# Longitudinal normals as stationary points of a quartic form

I want the directions in which a crystal carries a purely longitudinal plane wave, first for any symmetry and then for a hexagonal crystal, where a cone of such directions can appear.

## 1. Premises and conventions

- The crystal is homogeneous, linearly elastic, free of initial stress and body forces, and without piezoelectric coupling. Its density is $\rho$.
- Repeated lower-case indices are summed from 1 to 3. The stress is $\sigma_{ij}=C_{ijkl}\,\partial_l u_k$, where $u$ is the displacement.
- The stiffness has the symmetries $C_{ijkl}=C_{jikl}=C_{ijlk}=C_{klij}$.
- The elastic energy is positive for every nonzero strain.
- $n$ is the unit wave normal. A wave is called purely longitudinal when its displacement is parallel to $n$. The directions $n$ and $-n$ count as one axis.

The equation of motion is

$$\rho\,\ddot u_i=C_{ijkl}\,\partial_j\partial_l u_k .$$

I insert $u_i=a_i\exp[\mathrm i(q\,n\cdot x-\omega t)]$ with $v=\omega/q$. Each space derivative gives a factor $\mathrm i q n_j$ and each time derivative a factor $-\mathrm i\omega$, so

$$\Gamma_{ik}a_k=\rho v^2a_i,\qquad \Gamma_{ik}=C_{ijkl}n_jn_l .$$

This is the Christoffel equation. The matrix $\Gamma$ is real and symmetric, because $C_{ijkl}=C_{klij}$. A purely longitudinal wave exists along $n$ if and only if $n$ is an eigenvector of $\Gamma(n)$.

## 2. The eigenvector condition is a stationarity condition

I define, for any vector $x$,

$$F(x)=C_{ijkl}\,x_ix_jx_kx_l .$$

The product rule gives four terms:

$$\frac{\partial F}{\partial x_p}=C_{pjkl}x_jx_kx_l+C_{ipkl}x_ix_kx_l+C_{ijpl}x_ix_jx_l+C_{ijkp}x_ix_jx_k .$$

The second equals the first because $C_{ipkl}=C_{pikl}$. The third equals it because $C_{ijpl}=C_{plij}$, and the fourth because $C_{ijkp}=C_{kpij}=C_{pkij}$, after renaming summed indices. At $x=n$ this becomes

$$\frac{\partial F}{\partial x_p}\bigg|_{n}=4\,C_{pjkl}n_jn_kn_l=4\,\Gamma_{pk}n_k .\tag{1}$$

Now $F$ restricted to the unit sphere is stationary at $n$ when $t\cdot\nabla F=0$ for every $t$ perpendicular to $n$. That means $\nabla F$ is parallel to $n$. By (1), this is the statement $\Gamma n=\lambda n$. Both implications hold, so:

> A direction $n$ carries a purely longitudinal wave if and only if $F$ is stationary at $n$ on the unit sphere.

Taking the scalar product of $\Gamma n=\lambda n$ with $n$ gives

$$\rho v_L^2=\lambda=F(n).\tag{2}$$

The right side is positive, since $F(n)$ is twice the energy density of the nonzero strain $n_in_j$. The matrix $\Gamma$ is symmetric, so the other two polarizations can be chosen perpendicular to $n$. All three waves along such an axis are therefore pure.

## 3. At least three axes in every crystal

If $F$ is constant on the sphere, every direction qualifies. Suppose it is not constant. The sphere is compact, so $F$ has a maximum at some $M$ and a minimum at some $m$. Since $F(-n)=F(n)$, the points $-M$ and $-m$ are also extrema. The values at $M$ and $m$ differ, so these are two distinct axes.

For the third axis I count zeros of the tangential gradient $g=\nabla F-(n\cdot\nabla F)\,n$. If there are infinitely many zeros, I am done. If there are finitely many, each is isolated, and the Poincaré–Hopf theorem says that their indices add up to the Euler characteristic of the sphere, which is 2.

I need the index at an isolated critical point $p$ that is a local minimum.

1. The minimum is strict. A nearby point with the same value would itself be a local minimum, hence critical.
2. I take a small closed disc around $p$ without other critical points, and a value $f$ above $F(p)$ but below the smallest value of $F$ on the disc's rim. Let $K$ be the connected part of the set $F\le f$ in the disc that contains $p$. It is bounded by smooth closed curves, since $f$ is not a critical value in the disc.
3. $K$ has no hole. In a hole $F$ would exceed $f$ next to the boundary, where $F=f$, and so would have a maximum inside the hole, which would be another critical point.
4. Thus $K$ is a disc with the gradient pointing outward on its rim. The Poincaré–Hopf theorem for a disc gives index $+1$.

For a maximum I replace $F$ by $-F$. Reversing a vector field in two dimensions rotates every vector by half a turn and leaves the index unchanged, so a maximum also has index $+1$.

If $\pm M$ and $\pm m$ were all the zeros, the indices would add up to 4 instead of 2. So there is another zero, and it defines a third axis.

**Check on a cubic crystal.** With Voigt stiffnesses $C_{11},C_{12},C_{44}$ on the cube axes and $|n|=1$,

$$F=C_{12}+2C_{44}+(C_{11}-C_{12}-2C_{44})\,(n_1^4+n_2^4+n_3^4).$$

Let the bracketed stiffness combination be nonzero. Stationarity demands $n_i^3=\mu n_i$ for each $i$ with a common $\mu$, so all nonzero components have equal squares. This gives 3 axes $\langle100\rangle$, 6 axes $\langle110\rangle$ and 4 axes $\langle111\rangle$.

The sum $Q=n_1^4+n_2^4+n_3^4$ is largest, 1, on $\langle100\rangle$ and smallest, $1/3$, on $\langle111\rangle$. At $[110]$ its second derivative with respect to arc length is $4$ within the plane $n_3=0$ and $-2$ towards $[001]$. The mixed derivative vanishes by the reflection $n_3\to-n_3$. Hence $\langle110\rangle$ are saddles with index $-1$. Counting both ends of each axis, I get $6+8-12=2$, as the theorem requires.

## 4. The quartic form of a hexagonal crystal

I put axis 3 along the sixfold axis $c$. The independent Voigt stiffnesses are $C_{11},C_{12},C_{13},C_{33},C_{44}$, with $C_{66}=(C_{11}-C_{12})/2$.

The strain $n_in_j$ has the Voigt components $(n_1^2,\,n_2^2,\,n_3^2,\,2n_2n_3,\,2n_1n_3,\,2n_1n_2)$, where the shear entries carry the factor 2. Therefore

$$F=C_{11}(n_1^4+n_2^4)+C_{33}n_3^4+(2C_{12}+4C_{66})n_1^2n_2^2+(2C_{13}+4C_{44})(n_1^2+n_2^2)n_3^2 .$$

Since $2C_{12}+4C_{66}=2C_{11}$, the terms in the basal plane combine to a square. With $r^2=n_1^2+n_2^2$ and $H=C_{13}+2C_{44}$,

$$F=C_{11}r^4+C_{33}n_3^4+2H\,r^2n_3^2 .\tag{3}$$

The form depends on the angle to $c$ but not on the azimuth.

## 5. The cone

From (1) and (3),

$$\Gamma n=\tfrac14\nabla F=\begin{pmatrix}n_1(C_{11}r^2+Hn_3^2)\\ n_2(C_{11}r^2+Hn_3^2)\\ n_3(Hr^2+C_{33}n_3^2)\end{pmatrix}.$$

This vector must be parallel to $n$. There are three cases.

- **$r=0$.** The vector points along $c$, so the $c$ axis qualifies.
- **$n_3=0$.** The vector is $C_{11}n$, so every direction in the basal plane qualifies.
- **$r\neq0$ and $n_3\neq0$.** The two brackets must be equal.

I define

$$A=C_{11}-C_{13}-2C_{44},\qquad B=C_{33}-C_{13}-2C_{44}.$$

The third case then reads $A\,r^2=B\,n_3^2$. With $r=\sin\theta$ and $n_3=\cos\theta$, where $\theta$ is the angle to $c$,

$$\boxed{\tan^2\theta_c=\frac BA=\frac{C_{33}-C_{13}-2C_{44}}{C_{11}-C_{13}-2C_{44}}}\tag{4}$$

A cone strictly between the axis and the basal plane exists when $A$ and $B$ are nonzero and have the same sign. If exactly one of them vanishes, or if their signs differ, the third case has no solution. If both vanish, (3) gives $F=C_{11}(r^2+n_3^2)^2=C_{11}$, and every direction qualifies.

## 6. Moduli on the cone

On the unit sphere $2r^2n_3^2=1-r^4-n_3^4$, so (3) becomes

$$F=H+A\sin^4\theta+B\cos^4\theta .\tag{5}$$

With $w=\cos^2\theta$ this is $F=H+A(1-w)^2+Bw^2$, a parabola in $w$ with second derivative $2(A+B)$. Its stationary point is $w=A/(A+B)$, in agreement with (4). The cone is thus a minimum of $F$ when $A,B>0$ and a maximum when $A,B<0$. Inserting $\cos^2\theta_c=A/(A+B)$ and $\sin^2\theta_c=B/(A+B)$,

$$\rho v_L^2(\theta_c)=H+\frac{AB^2+BA^2}{(A+B)^2}=C_{13}+2C_{44}+\frac{AB}{A+B}.\tag{6}$$

For the transverse waves I choose $n=(\sin\theta,0,\cos\theta)$, which the azimuthal symmetry allows. The nonzero entries of $\Gamma$ are

$$\Gamma_{11}=C_{11}\sin^2\theta+C_{44}\cos^2\theta,\quad \Gamma_{33}=C_{44}\sin^2\theta+C_{33}\cos^2\theta,$$

$$\Gamma_{22}=C_{66}\sin^2\theta+C_{44}\cos^2\theta,\quad \Gamma_{13}=\Gamma_{31}=(C_{13}+C_{44})\sin\theta\cos\theta .$$

One transverse wave is polarized along axis 2, with $\rho v^2=\Gamma_{22}$. The remaining two waves lie in the plane of $n$ and $t=\mathrm dn/\mathrm d\theta=(\cos\theta,0,-\sin\theta)$. In the basis $(n,t)$ their matrix has the diagonal elements $F$ and $S$ and the off-diagonal element $G$. The trace $\Gamma_{11}+\Gamma_{33}$ equals $F+S$, so

$$S=C_{44}+C_{11}\sin^2\theta+C_{33}\cos^2\theta-F=C_{44}+(A+B)\sin^2\theta\cos^2\theta .\tag{7}$$

By (1) and (5),

$$G=t\cdot\Gamma n=\frac14\frac{\mathrm dF}{\mathrm d\theta}=\sin\theta\cos\theta\,(A\sin^2\theta-B\cos^2\theta).\tag{8}$$

On the cone $G=0$, and the transverse wave along $t$ has $\rho v^2=S=C_{44}+AB/(A+B)$.

Away from the pure directions $G$ does not vanish. I write the polarization as $n\cos\psi+t\sin\psi$. The off-diagonal element in the rotated basis, $G\cos2\psi-\tfrac12(F-S)\sin2\psi$, must be zero. Hence

$$\tan2\psi=\frac{2G}{F-S}.\tag{9}$$

For $F>S$ the solution with $|\psi|<\pi/4$ belongs to the larger of the two eigenvalues, since then both $(F-S)\cos2\psi$ and $G\sin2\psi$ are nonnegative. A negative $\psi$ means a polarization tilted from $n$ towards $c$. For $A,B>0$ this happens between the axis and the cone, by (8).

## 7. Numerical illustration: a model hcp metal

I take a model metal with the hcp structure, the structure of hcp cobalt. All its stiffnesses and its density are assumed parameters, so the results belong to the model and are not values for cobalt.

| Assumed parameter | Value |
|---|---|
| $C_{11}$ | 300 GPa |
| $C_{12}$ | 160 GPa |
| $C_{13}$ | 100 GPa |
| $C_{33}$ | 360 GPa |
| $C_{44}$ | 75 GPa |
| $\rho$ | 9 g/cm³ |

The smallest eigenvalue of the Voigt stiffness matrix is 70.0 GPa. It is positive, so the energy premise is met.

The two differences are $A=$ 50.0 GPa and $B=$ 110 GPa. Both are positive, so the cone exists and is a minimum of the longitudinal modulus. Equation (4) gives $\tan^2\theta_c=$ 2.20 and

$$\theta_c=\arctan\sqrt{B/A},$$

which is 56.0° from the $c$ axis.

The quartic form $F$ on the unit sphere is plotted against the angle $\theta$ to $c$, with $C_{11}=$ 300 GPa, $C_{33}=$ 360 GPa, $C_{13}=$ 100 GPa and $C_{44}=$ 75 GPa held fixed. The curve is level at the $c$ axis, on the cone and in the basal plane, which are the purely longitudinal directions. Its lowest point lies on the cone, and the rise from there to the basal plane is much smaller than the rise to the axis.

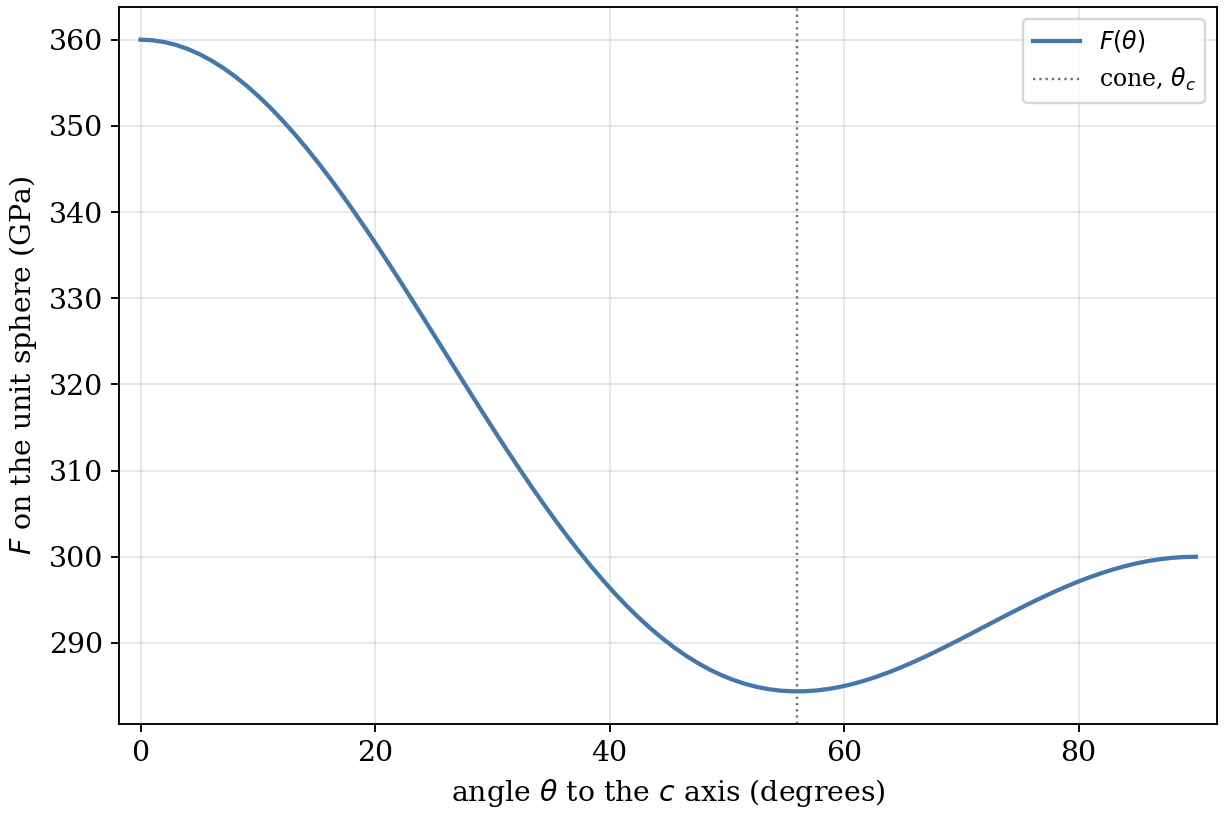

The longitudinal moduli and speeds follow from (2), (3) and (6):

| Direction | $\rho v_L^2$ (GPa) | $v_L$ (km/s) |
|---|---|---|
| $c$ axis | 360 | 6.32 |
| basal plane | 300 | 5.77 |
| cone | 284 | 5.62 |

On the cone the two transverse moduli are 109 GPa for polarization along $t$ and 71.6 GPa for polarization along axis 2.

For contrast I take a normal at 45° to $c$, between the axis and the cone. Here (5), (7) and (8) give $F=$ 290 GPa, $S=$ 115 GPa and $G=$ −15.0 GPa. Since $F>S$, equation (9) applies with $|\psi|<\pi/4$ and yields $\psi=$ −4.86°. The polarization is tilted towards $c$, so this wave is not purely longitudinal. At 56.0° the tilt vanishes, for every azimuth.